Transition-state trajectory of a driven or noisy barrier

1. Premises

A classical coordinate x of mass m crosses a barrier whose top lies at x = 0 when no force is applied. Reactants lie to the left, products to the right. Primes denote time derivatives, and v = x′. The friction is linear and has no memory, with a constant coefficient γ ≥ 0. The external force per unit mass, f(t), does not depend on x or v. For a parabolic barrier of frequency ω_b > 0,

x″ = −γx′ + ω_b²x + f(t).   (1)

In sections 2 to 5, f is continuous and bounded on the whole time axis. In section 6 it is thermal white noise. From section 7 on, the barrier has a quartic term and f is a cosine.

For f = 0 the point x = v = 0 stays on the barrier for all time, and the surface x = 0 through it separates reactants from products. With a force this point is no longer a solution. We seek the solution that takes its place, one that falls to neither side in the past or in the future, and we attach the dividing surface to it.

2. Unstable and stable coordinates

For f = 0, the trial solution exp(λt) gives λ² + γλ − ω_b² = 0, with roots

λ_u = √(ω_b² + γ²/4) − γ/2 > 0,
λ_s = −√(ω_b² + γ²/4) − γ/2 < 0.   (2)

Their sum, product and difference are

λ_u + λ_s = −γ,   λ_uλ_s = −ω_b²,   D ≡ λ_u − λ_s = √(γ² + 4ω_b²).

Define u = v − λ_s x and s = v − λ_u x, so that x = (u − s)/D. Insert (1) and use the sum and product of the roots:

u′ = (−γ − λ_s)v + ω_b²x + f = λ_u v − λ_uλ_s x + f.

The same step with the roots exchanged gives s′. The motion separates into two first-order equations:

u′ = λ_u u + f,   s′ = λ_s s + f.   (3)

3. The bounded solution

Multiply the first equation by exp(−λ_u t) and integrate from t to +∞. If u is bounded, the boundary term at +∞ vanishes. Multiply the second by exp(−λ_s t) and integrate from −∞ to t. If s is bounded, the boundary term at −∞ vanishes. This leaves

u‡(t) = −∫ exp[λ_u(t − t₁)] f(t₁) dt₁, over t₁ > t,
s‡(t) = +∫ exp[λ_s(t − t₁)] f(t₁) dt₁, over t₁ < t.   (4)

Both integrals converge for bounded f, and differentiation shows that they satisfy (3). The unstable component is fixed by the future of the force, the stable component by its past. The position x‡ = (u‡ − s‡)/D is a convolution over the whole time axis:

x‡(t) = (G∗f)(t) = ∫ G(τ) f(t − τ) dτ,   (5)

G(τ) = −exp(λ_s τ)/D for τ > 0,   G(τ) = −exp(λ_u τ)/D for τ < 0.

The kernel has the norm

∫ |G| dτ = (1/λ_u − 1/λ_s)/D = 1/ω_b²,   (6)

so |x‡| ≤ sup|f|/ω_b². A bounded solution therefore exists.

It is unique. Two solutions of (1) differ by a combination of exp(λ_u t) and exp(λ_s t). The first term diverges as t → +∞ and the second as t → −∞, so a bounded difference has both coefficients zero. The solution x‡(t), with velocity v‡(t), is the transition-state trajectory.

4. The moving dividing surface

Measure any other trajectory from it: Δx = x − x‡, Δv = v − v‡, and likewise Δu and Δs. Both trajectories feel the same f, which cancels in the difference. By (3), Δu′ = λ_uΔu and Δs′ = λ_sΔs. With the subscript 0 for values at t = 0,

Δx(t) = [Δu₀ exp(λ_u t) − Δs₀ exp(λ_s t)]/D.   (7)

The relative motion is that of the undriven barrier. The line Δu = 0 is the stable manifold: its points approach the transition-state trajectory as t → +∞. The line Δs = 0 is the unstable manifold: its points approach it as t → −∞. Both lines move rigidly through the (x, v) plane with the point (x‡, v‡).

Take the dividing surface x = x‡(t), that is Δx = 0. By (7), a trajectory off the two manifolds crosses it when

exp(Dt) = Δs₀/Δu₀.

The left side increases strictly and takes each positive value once. There is one crossing if Δu₀ and Δs₀ have the same sign, and none if their signs differ. On either manifold (7) is a single exponential, which has no zero. Hence the moving surface is free of recrossing.

The manifolds cut the plane into four sectors:

Δu > 0, Δs > 0: passes from reactants to products.
Δu < 0, Δs < 0: passes from products to reactants.
Δu < 0, Δs > 0: stays on the reactant side.
Δu > 0, Δs < 0: stays on the product side.

The sign of Δu decides the final side. On the surface Δu = Δv, so a crossing with positive relative velocity ends in products.

5. Harmonic drive

Let f = F cos Ωt = Re[F exp(iΩt)], with F > 0 and Ω > 0. In (5) the exponential is multiplied by

∫ G(τ) exp(−iΩτ) dτ = −(1/D)[1/(iΩ − λ_s) + 1/(λ_u − iΩ)]
= −1/[(iΩ − λ_s)(λ_u − iΩ)]
= −1/(ω_b² + Ω² − iγΩ).

The last step uses the sum and product of the roots. Therefore

x‡(t) = Re[−F exp(iΩt)/(ω_b² + Ω² − iγΩ)] = −a cos(Ωt + φ),   (8)

a = F/√[(ω_b² + Ω²)² + γ²Ω²],   tan φ = γΩ/(ω_b² + Ω²),   0 ≤ φ < π/2.

The instantaneous barrier top, where the static and external forces cancel, lies at −(F/ω_b²) cos Ωt. The transition-state trajectory has a smaller amplitude than this point and leads it by the phase φ. It also passes through x = 0 twice per period, so the fixed surface x = 0 is recrossed.

6. Thermal noise and the transmission coefficient

Now let f in (1) be Gaussian white noise of zero mean, with no periodic force. Its strength obeys the fluctuation–dissipation theorem at temperature T:

⟨f(t)f(t₁)⟩ = 2γσ² δ(t − t₁),   σ² = k_BT/m.

In this section ⟨…⟩ is the ensemble average. White noise is not a bounded function, so we require stationarity in place of boundedness. The kernels in (4) are square integrable. The integrals thus converge in mean square and define stationary Gaussian processes. Any other solution differs from them by (7), which diverges in at least one direction of time, so x‡ is the unique stationary solution. The noise cancels in the relative motion, and section 4 holds for each realization.

The delta correlation reduces each variance to a single integral:

σ_u² ≡ ⟨u‡²⟩ = 2γσ² ∫₀^∞ exp(−2λ_u τ) dτ = γσ²/λ_u,
⟨x‡²⟩ = 2γσ² ∫ G² dτ = γσ²/(Dω_b²).   (9)

Start trajectories on the fixed surface x = 0 at t = 0. Their initial velocity v has the Maxwell distribution, of variance σ², and is independent of the noise at t > 0. With H the unit step function, define the transmission coefficient as the long-time reactive flux divided by the one-way flux of transition-state theory:

κ = lim ⟨v H(x(t))⟩/⟨v H(v)⟩ as t → ∞.

In x = x‡ + Δx the first term keeps a fixed variance, while the second grows as Δu₀ exp(λ_u t)/D. So H(x(t)) tends to H(Δu₀). At x = 0 we have u = v, and thus Δu₀ = v − u‡(0). A trajectory ends in products when its initial velocity exceeds the random threshold u‡(0). By (4) this threshold is built from the noise at t > 0, so it is independent of v.

Average first over v at a fixed threshold u‡:

⟨v H(v − u‡)⟩ = [σ/√(2π)] exp(−u‡²/2σ²).

The denominator of κ is the same expression with u‡ = 0. Then average over the Gaussian threshold:

κ = ⟨exp(−u‡²/2σ²)⟩ = (1 + σ_u²/σ²)^(−1/2) = (1 + γ/λ_u)^(−1/2).

The characteristic equation gives λ_u(λ_u + γ) = ω_b², so 1 + γ/λ_u = ω_b²/λ_u². Hence

κ = λ_u/ω_b = √(1 + γ²/4ω_b²) − γ/2ω_b.   (10)

This is the Kramers factor for a parabolic barrier with memoryless friction. It corrects the flux through the fixed surface, and its departure from 1 comes from the spread σ_u of the threshold.

7. Quartic barrier

Take the double well

V(x) = −mω_b²x²/2 + mβx⁴/4,   β > 0.

Its minima lie at ±x_w, with x_w² = ω_b²/β, and its barrier height is V_b = mω_b²x_w²/4. The potential is concave in the strip |x| < x_c, where x_c = x_w/√3. With the harmonic drive and no noise,

x″ = −γx′ + ω_b²x − βx³ + F cos Ωt.   (11)

Existence. Write x_p for the parabolic result (8). For a bounded solution of (11), the term −βx³ is itself a bounded force. By section 3, a bounded function solves (11) if and only if

x = x_p − β G∗x³.   (12)

Put R = 3a/2 and assume R < x_c, that is

a² < (4/27) x_w².   (13)

Consider the continuous functions with |x| ≤ R at all times. They form a complete space under the supremum norm. By (6), the right side of (12) is bounded by

a + R³/x_w² < a + R/3 = R,

so it maps this space into itself. For two members, |x₁³ − x₂³| ≤ 3R²|x₁ − x₂|. The map therefore multiplies distances by at most 3R²/x_w², which is less than 1. By Banach's fixed-point theorem, (11) has one and only one solution with |x| ≤ R at all times. This is the transition-state trajectory x‡ of the quartic barrier.

Let t_p = π/Ω, half the period of the drive. The function −x‡(t + t_p) also solves (11) and obeys the same bound. Uniqueness gives x‡(t + t_p) = −x‡(t). So x‡ has the period of the drive, and its even harmonics vanish.

No recrossing. Subtract (11) for x‡ from (11) for another solution x, and factor the difference of cubes:

Δx″ = −γΔx′ + W(t)Δx,   W = ω_b² − β(x² + x x‡ + x‡²).

While x lies in the strip, W > ω_b² − 3βx_c² = 0. Define Q = exp(γt) Δx Δx′. The friction terms cancel in its derivative:

Q′ = exp(γt)(Δx′² + WΔx²) > 0.

The inequality is strict because two distinct solutions cannot share both position and velocity at one time. Now Q vanishes at every crossing, and a strictly increasing function vanishes at most once. The surface x = x‡(t) is therefore crossed at most once during each stay in the strip. After the crossing Q > 0, so |Δx| grows for the rest of that stay.

8. Floquet exponents

Linearize (11) about x‡, and write y for the small displacement:

y″ = −γy′ + w(t)y,   w = ω_b² − 3βx‡².   (14)

The coefficient w has period t_p and lies between w_min = ω_b² − 3βR² > 0 and ω_b². The logarithmic derivative p = y′/y obeys the Riccati equation

p′ = w − γp − p².   (15)

Let Λ₊ > 0 and Λ₋ < 0 be the roots of p² + γp = w_min. At p = Λ₊, (15) gives p′ = w − w_min ≥ 0. At p = λ_u it gives p′ = w − ω_b² ≤ 0. The flow over one period thus maps the interval [Λ₊, λ_u] continuously into itself. By the intermediate value theorem this map has a fixed point, which is a periodic solution p_u(t) > 0. The same argument, run backward in time on [λ_s, Λ₋], gives a periodic solution p_s(t) < 0.

Two independent solutions of (14) follow:

y_u(t) = exp ∫₀^t p_u dt₁,   y_s(t) = exp ∫₀^t p_s dt₁.

From here on ⟨…⟩ is the average over one period t_p. Each solution is a positive periodic function times exp(μt), with the Floquet exponents

μ_u = ⟨p_u⟩ > 0,   μ_s = ⟨p_s⟩ < 0.

The lines y′ = p_s(t)y and y′ = p_u(t)y are the stable and unstable manifolds of (14).

Put d = p_u − p_s > 0. Subtracting the two Riccati equations gives d′/d = −γ − p_u − p_s. The left side is the derivative of the periodic function ln d and averages to zero. Hence μ_u + μ_s = −γ. With k ≡ μ_u − μ_s,

μ_u = (k − γ)/2,   μ_s = −(k + γ)/2.   (16)

Next average (15) for p_u. The left side gives zero, so ⟨w⟩ = γμ_u + μ_u² + ⟨(p_u − μ_u)²⟩. By (16), γμ_u + μ_u² = (k² − γ²)/4. Therefore

k² = D² − 12β⟨x‡²⟩ − 4⟨(p_u − μ_u)²⟩.   (17)

For β > 0 the drive thus lowers k below D.

Expand (17) in β at fixed a. By (12) and (6), |x‡ − x_p| ≤ βR³/ω_b², so ⟨x‡²⟩ = a²/2 + O(β). The function p_u is confined to an interval of width O(β), so its variance is O(β²). Taking the square root,

k = D − 3βa²/D + O(β²).   (18)

9. Decay of the reactant population

Let an ensemble move according to the linearized equation (14). All members start at t = 0 on the reactant side, at y = −ℓ with ℓ > 0. Their relative velocities η = y′(0) have a continuous probability density ρ(η). Put d₀ = d(0) and η_c = −ℓp_s(0), and assume ρ(η_c) > 0. The solution with these initial values is

y(t) = (η − η_c)[y_u(t) − y_s(t)]/d₀ − ℓy_s(t).   (19)

Indeed y_u(0) = y_s(0) = 1 gives y(0) = −ℓ, and y′(0) = η − η_c − ℓp_s(0) = η. The member with η = η_c lies on the stable manifold. Faster members end as products, slower ones as reactants.

Define the ratio

r(t) = y_s/y_u = exp(−∫₀^t d dt₁) = Φ(t) exp(−kt).

Since ⟨d⟩ = k, the factor Φ is positive and periodic. Since d > 0, r falls monotonically from 1 to 0. By (19), a member is still a reactant (y < 0) at time t > 0 if

η < η_c + ℓd₀ r/(1 − r).

Let N(t) be the reactant fraction. Its limit N(∞) is the fraction with η < η_c. The excess N(t) − N(∞) is the integral of ρ over an interval that begins at η_c and has width ℓd₀r/(1 − r). This width shrinks to zero and ρ is continuous, so as t → ∞

N(t) − N(∞) ∼ ρ(η_c) ℓd₀ Φ(t) exp[−(μ_u − μ_s)t].   (20)

The reactant population approaches its final value at the rate k = μ_u − μ_s, with a periodic modulation. The rate depends on neither ℓ nor ρ. Both exponents enter because a crossing occurs when the growing term of (19) overtakes the decaying one.

The fraction found within a fixed distance |y| < L of the surface decays at a different rate. By (19) it occupies a velocity interval of width 2Ld₀/(y_u − y_s), which also closes on η_c. That fraction falls as exp(−μ_u t) times a periodic factor.

For a parabolic barrier the relative motion is linear from the start, with p_u = λ_u, p_s = λ_s and Φ = 1. Then (20) holds with k = D = √(γ² + 4ω_b²), whatever the force.

10. Illustration: a polar molecule isomerizing in an infrared field

Take a model molecule of fixed orientation whose isomerization coordinate moves in the double well of section 7. Its assumed parameters are m = 10 amu, ω_b = 40 ps⁻¹, x_w = 1 Å and γ = 20 ps⁻¹. Its dipole moment along the field is assumed to be linear in x, with slope q = 1 e. All results below belong to this model. The barrier height is V_b = 0.415 eV.

The field is E₀ cos Ωt, with E₀ = 4 V/nm and Ω = 30 ps⁻¹, a wavenumber of 159 cm⁻¹. The coupling −qxE₀ cos Ωt gives F = qE₀/m.

Parabolic barrier. Equation (2) gives λ_u = 31.23 ps⁻¹ and λ_s = −51.23 ps⁻¹, so D = 82.46 ps⁻¹. By (8), the transition-state trajectory has amplitude a = 0.150 Å and phase lead φ = 0.236 rad. The instantaneous barrier top swings with amplitude F/ω_b² = 0.241 Å.

Quartic barrier. Here a²/x_w² = 0.0225, which is below 4/27, so (13) holds. The trajectory x‡ stays within R = 0.225 Å of the origin. Its surface is free of recrossing in the strip of half-width x_c = 0.577 Å.

To evaluate it, truncate the Fourier series to x‡ = c₁exp(iΩt) + c₃exp(3iΩt) + c.c., where c.c. and an asterisk denote the complex conjugate. With Z_n = ω_b² + n²Ω² − inγΩ, the first and third harmonics of (12) read

c₁ = −[F/2 − β(3|c₁|²c₁ + 6|c₃|²c₁ + 3c₁*²c₃)]/Z₁,
c₃ = β(c₁³ + 6|c₁|²c₃ + 3|c₃|²c₃)/Z₃.

Three iterations from c₁ = −F/(2Z₁), c₃ = 0 give the amplitudes 2|c₁| = 0.152 Å and 2|c₃| = 1.4 × 10⁻⁴ Å.

The mean of w and its coefficient of exp(2iΩt) are then

w₀ = ω_b² − 6β(|c₁|² + |c₃|²),   w₁ = −3β(c₁² + 2c₃c₁*).

Truncate likewise p_u = μ_u + p₁exp(2iΩt) + c.c. The exp(2iΩt) term of (15) gives p₁ = w₁/(k + 2iΩ). The variance of p_u is 2|p₁|², and (17) becomes

k² = γ² + 4w₀ − 8|w₁|²/(k² + 4Ω²).

This is a quadratic in k², whose positive root gives k = 81.11 ps⁻¹. The first-order formula (18) gives 81.15 ps⁻¹. By (16), μ_u = 30.55 ps⁻¹ and μ_s = −50.55 ps⁻¹. The field lowers k by 1.6 % from its field-free value D. By (20), the excess reactant fraction N(t) − N(∞) of the linearized ensemble of section 9 decays at long times, apart from its periodic modulation, with the time constant 1/k = 12.3 fs.

The field amplitude E₀ is varied in the plot of the decay rate k, with Ω = 30 ps⁻¹, γ = 20 ps⁻¹ and the other molecular parameters held fixed. The parabolic barrier keeps k = D at any field, while the quartic term lowers k, at first in proportion to E₀². The first-order formula (18) follows the Fourier result in weak fields but underestimates the drop as E₀ nears 10.3 V/nm, beyond which (13) no longer guarantees the transition-state trajectory.

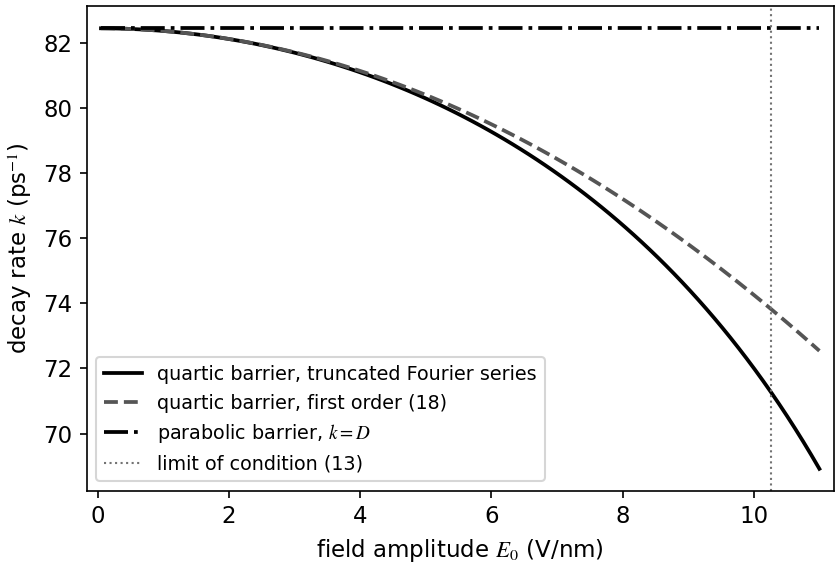

Thermal noise. Switch the field off, keep the parabolic part of the barrier, and let T = 300 K. The thermal velocity is σ = 499 m/s. By (9), the transition-state trajectory has a root-mean-square displacement of 0.061 Å, and the threshold velocity has the spread σ_u = 400 m/s. Equation (10) gives κ = 0.781.